**Student:** The rule says that one trapezoidal step of length $h$ makes a local error of magnitude $h^3|x'''|/12$, so a tolerance $\varepsilon$ per step permits $h=(12\varepsilon/|x'''|)^{1/3}$. But $x'''$ is a function of time, and a step covers a whole interval. At which instant do I evaluate it?

**Lecturer:** That question points at an assumption: the rule treats $x'''$ as constant over the step. Let us see where this enters, and what appears when we drop it.

**Student:** With a circuit, please. I am simulating a package supply resonance at 100 MHz.

**Lecturer:** Take a model without resistance: an inductance $L$ connects a constant supply to a die capacitance $C$, and the load current is constant. Let $v$ be the deviation of the die voltage from its DC value and $i$ the deviation of the inductor current. Then

$$C v'=i,\qquad L i'=-v,\qquad \omega=\frac{1}{\sqrt{LC}}.$$

With $w=i\sqrt{L/C}$, which is also a voltage, this becomes $v'=\omega w$ and $w'=-\omega v$. Collect the two in a vector $x=(v,w)$ and write $x'=Mx$ with a constant matrix $M$.

### Where the assumption enters

**Student:** And the local error is the computed value minus the true one?

**Lecturer:** Yes, with both starting from the same $x_0$ at time 0. The true solution is $x(t)$. The computed value $x_1$ obeys

$$x_1=x_0+\frac h2\,(Mx_0+Mx_1),$$

and the local error is $E=x_1-x(h)$. For the true solution, two integrations by parts give

$$x(h)=x_0+\frac h2\,[x'(0)+x'(h)]-\frac12\int_0^h s(h-s)\,x'''(s)\,ds .$$

Subtract this from the line above it, and use $x'(h)=Mx(h)$:

$$\Bigl(1-\frac h2M\Bigr)E=\frac12\int_0^h s(h-s)\,x'''(s)\,ds. \tag{1}$$

No approximation has been made so far.

**Student:** So you freeze $x'''$, pull it out of the integral, and get $h^3x'''/12$, because $\int_0^h s(h-s)\,ds=h^3/6$. But that is the right-hand side. There is still a matrix in front of $E$. Isn't ignoring it a second assumption?

**Lecturer:** It is the same one. If $x'''$ is constant, then $x''''=0$. Differentiating $x'=Mx$ three times gives $x''''=Mx'''$, so $Mx'''=0$ as well. Now insert $E=h^3x'''/12$ on the left of (1): the term with $M$ vanishes, and the equation is satisfied. As long as $1-hM/2$ is invertible, this is the one solution.

**Student:** Then I have caught you. In my resonance $M$ is invertible: its determinant is $\omega^2$. So $Mx'''=0$ forces $x'''=0$, and your assumption permits no ringing at all.

**Lecturer:** Correct. For the ringing circuit the assumption cannot hold strictly. What survives is a statement about short steps: $h^3x'''(0)/12$ is the leading term of $E$ as $h\to0$. To learn what it leaves out, we let $x'''$ vary.

### The first correction

**Lecturer:** Expand about the start of the step:

$$x'''(s)=x'''(0)+s\,x''''(0)+O(s^2).$$

Since $\int_0^h s^2(h-s)\,ds=h^4/12$, the right-hand side of (1) becomes

$$\frac{h^3}{12}x'''(0)+\frac{h^4}{24}x''''(0)+O(h^5).$$

**Student:** So the correction is $h^4x''''/24$.

**Lecturer:** That is half of it. You insisted on the matrix a minute ago, so keep it. Its inverse is $1+hM/2+O(h^2)$. Acting on the leading term, the piece $hM/2$ produces

$$\frac h2M\,\frac{h^3}{12}x'''(0)=\frac{h^4}{24}x''''(0).$$

The two contributions are equal, and they add:

$$E=\frac{h^3}{12}\,\bigl[x'''(0)+h\,x''''(0)\bigr]+O(h^5). \tag{2}$$

**Student:** Why $O(h^5)$? The next power could have come from anywhere.

**Lecturer:** We kept every term through $h^4$: the leading term, its first variation, and the first action of the matrix. Every product left out contains at least $h^5$.

**Student:** The bracket looks like a Taylor expansion.

**Lecturer:** It is one. To first order in $h$ it equals $x'''(h)$, the third derivative at the *end* of the step. Hence

$$E=\frac{h^3}{12}\,x'''(h)+O(h^5). \tag{3}$$

This answers your opening question for a circuit that obeys $x'=Mx$ with a constant matrix $M$. Evaluate $x'''$ at the end, and the first correction is absorbed.

**Student:** What if the load current varies during the step? Then there is a source term.

**Lecturer:** Write $x'=Mx+b(t)$. Equation (1) is unchanged, because $b$ enters $x_1$ and $x(h)$ through the same end values. But now $Mx'''=x''''-b'''$, so the contribution of the matrix changes, and

$$E=\frac{h^3}{12}\,[x'''(0)+h\,x''''(0)]-\frac{h^4}{24}\,b'''(0)+O(h^5).$$

With a constant load current $b'''=0$, and we are back at (2).

### What it does to the step

**Student:** I choose steps, not errors. Translate.

**Lecturer:** Apply (2) to one component, here the voltage $v$, and let $h_0=(12\varepsilon/|v'''(0)|)^{1/3}$ be the step from the uncorrected rule. Define $r=v''''(0)/v'''(0)$. Setting the magnitude of the error equal to $\varepsilon$ gives, for $|rh|<1$,

$$h^3(1+rh)=h_0^3 .$$

Put $h=h_0(1+\eta)$ and keep first order in $\eta$ and $rh_0$: $3\eta+rh_0=0$. So

$$h\approx h_0\Bigl(1-\frac{r h_0}{3}\Bigr).$$

The relative change of the error at fixed step is $rh_0$. The relative change of the permitted step is a third of that, with the opposite sign.

### How large it is at the supply resonance

**Student:** Now numbers. Suppose the ringing has an amplitude $V$ of 50 mV and I tolerate 0.01 mV per step in $v$.

**Lecturer:** Both are assumed values, so the results belong to this model. Let the step start at phase $\varphi$, so that $v(t)=V\cos(\omega t+\varphi)$. Then

$$v'''(0)=\omega^3V\sin\varphi,\qquad v''''(0)=\omega^4V\cos\varphi,\qquad r=\omega\cot\varphi .$$

The uncorrected rule gives

$$\omega h_0=\left(\frac{12\,\varepsilon}{V|\sin\varphi|}\right)^{1/3},$$

and the first correction changes the error by the fraction $\omega h_0\cot\varphi$.

**Student:** I would like to compare that with the error the step really makes, not with another expansion.

**Lecturer:** For this circuit we can have it in closed form. The combination $\zeta=v-jw$, with $j^2=-1$, obeys $\zeta'=j\omega\zeta$ and starts at $Ve^{j\varphi}$. With $\theta=\omega h$, one trapezoidal step multiplies it by

$$\frac{1+j\theta/2}{1-j\theta/2}=e^{2j\arctan(\theta/2)},$$

because numerator and denominator are complex conjugates. The true solution turns by $\theta$. Taking real parts, the voltage error is

$$E_v=V\bigl[\cos\bigl(\varphi+2\arctan(\theta/2)\bigr)-\cos(\varphi+\theta)\bigr]. \tag{4}$$

Here are three starting phases. Each row uses its own $h_0$. The last two columns show by how much the error differs from the tolerance, first by the correction and then by (4).

| $\varphi$ | $h_0$ (ns) | First correction (%) | From (4) (%) |
|---|---:|---:|---:|
| $\pi/4$ | 0.239 | 15.0 | 13.4 |
| $\pi/2$ | 0.213 | 0 | −1.16 |
| $3\pi/4$ | 0.239 | −15.0 | −16.4 |

**Student:** The first row breaks my tolerance, the third leaves room, and the rule gave both the same step!

**Lecturer:** Because it sees $|v'''|$ at the start, which is equal in the two rows. At $\pi/4$ the third derivative is growing, and at $3\pi/4$ it is shrinking. The correction carries that information in its sign. What remains between the last two columns is the $O(h^5)$ remainder of (2).

**Student:** So in the first row I shorten the step.

**Lecturer:** By $\omega h_0/3$, which is 5.01 %, to 0.227 ns. Equation (4) then gives an error of 0.00967 mV, inside the tolerance. Solving (4) for the step that meets the tolerance gives 0.230 ns, so the first-order correction shortens the step slightly more than required.

**Student:** And using the end of the step, as in (3)?

**Lecturer:** Keep the uncorrected $h_0$ in the first row and insert $v'''(h_0)$. The estimate is 0.0114 mV, and (4) gives 0.0113 mV. The rule with $v'''(0)$ would have reported 0.01 mV.

### The crest

**Student:** One more objection. At the crest of the ringing $\varphi=0$, so $v'''(0)=0$. The rule then permits an infinite step. A correction of a few percent will not repair infinity.

**Lecturer:** There the correction is not a percentage of anything, because the leading term is absent. The term with $v''''$ is now the first one in (2), and it sets the step by itself:

$$\frac{h^4}{12}\,\omega^4V=\varepsilon
\quad\Longrightarrow\quad
h=\frac1\omega\left(\frac{12\,\varepsilon}{V}\right)^{1/4}.$$

In the model this is 0.352 ns. Equation (4) gives an error of 0.00983 mV for that step, against the tolerance of 0.01 mV.

The step $h_0$ of the uncorrected rule is compared here with the step that meets the tolerance by (4), for each starting phase, with the resonance at 100 MHz, $V$ = 50 mV and $\varepsilon$ = 0.01 mV. Toward the crest at $\varphi=0$ the rule's step grows without limit, while the step from (4) stays finite and comes close to the marked value of the crest formula. Beyond $\varphi=\pi/2$ the order is reversed, and the rule's step is the shorter one.

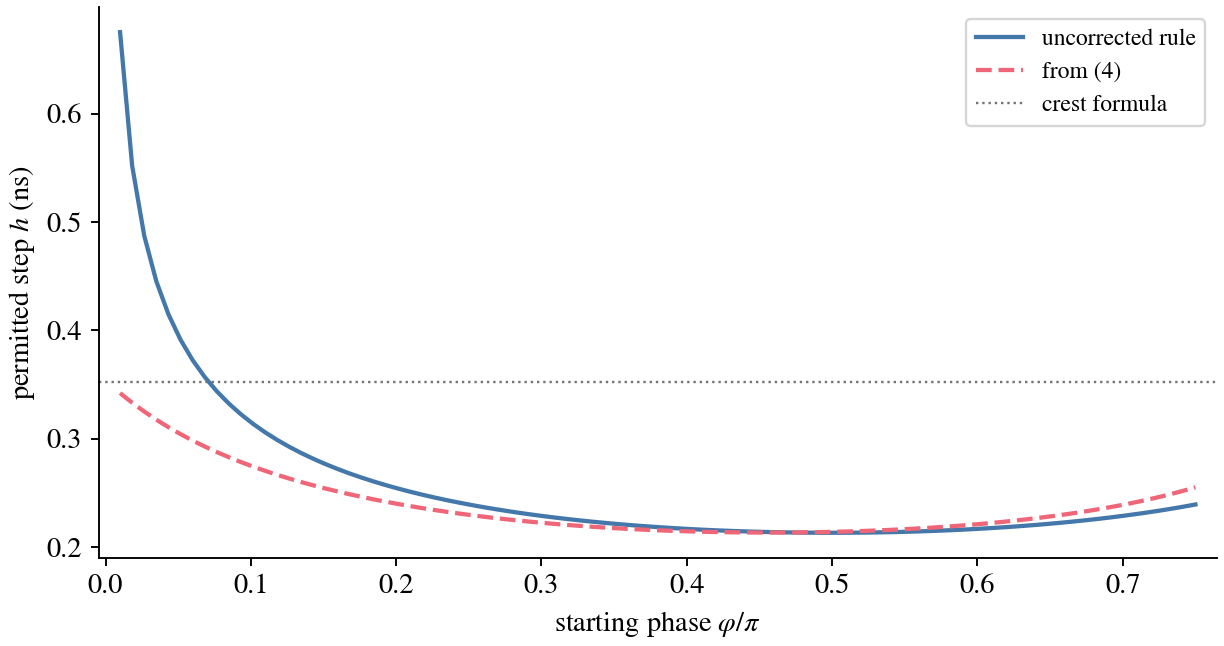

**Student:** So the exponent changes from a third to a quarter, and the step is finite.

**Lecturer:** Yes. Where $\omega h_0$ and $\omega h_0|\cot\varphi|$ are both small, the variation of the third derivative changes the error, to first order, by the fraction $\omega h_0\cot\varphi$. At the crest it supplies the whole leading term. Both follow from the same term, $h^4x''''/12$.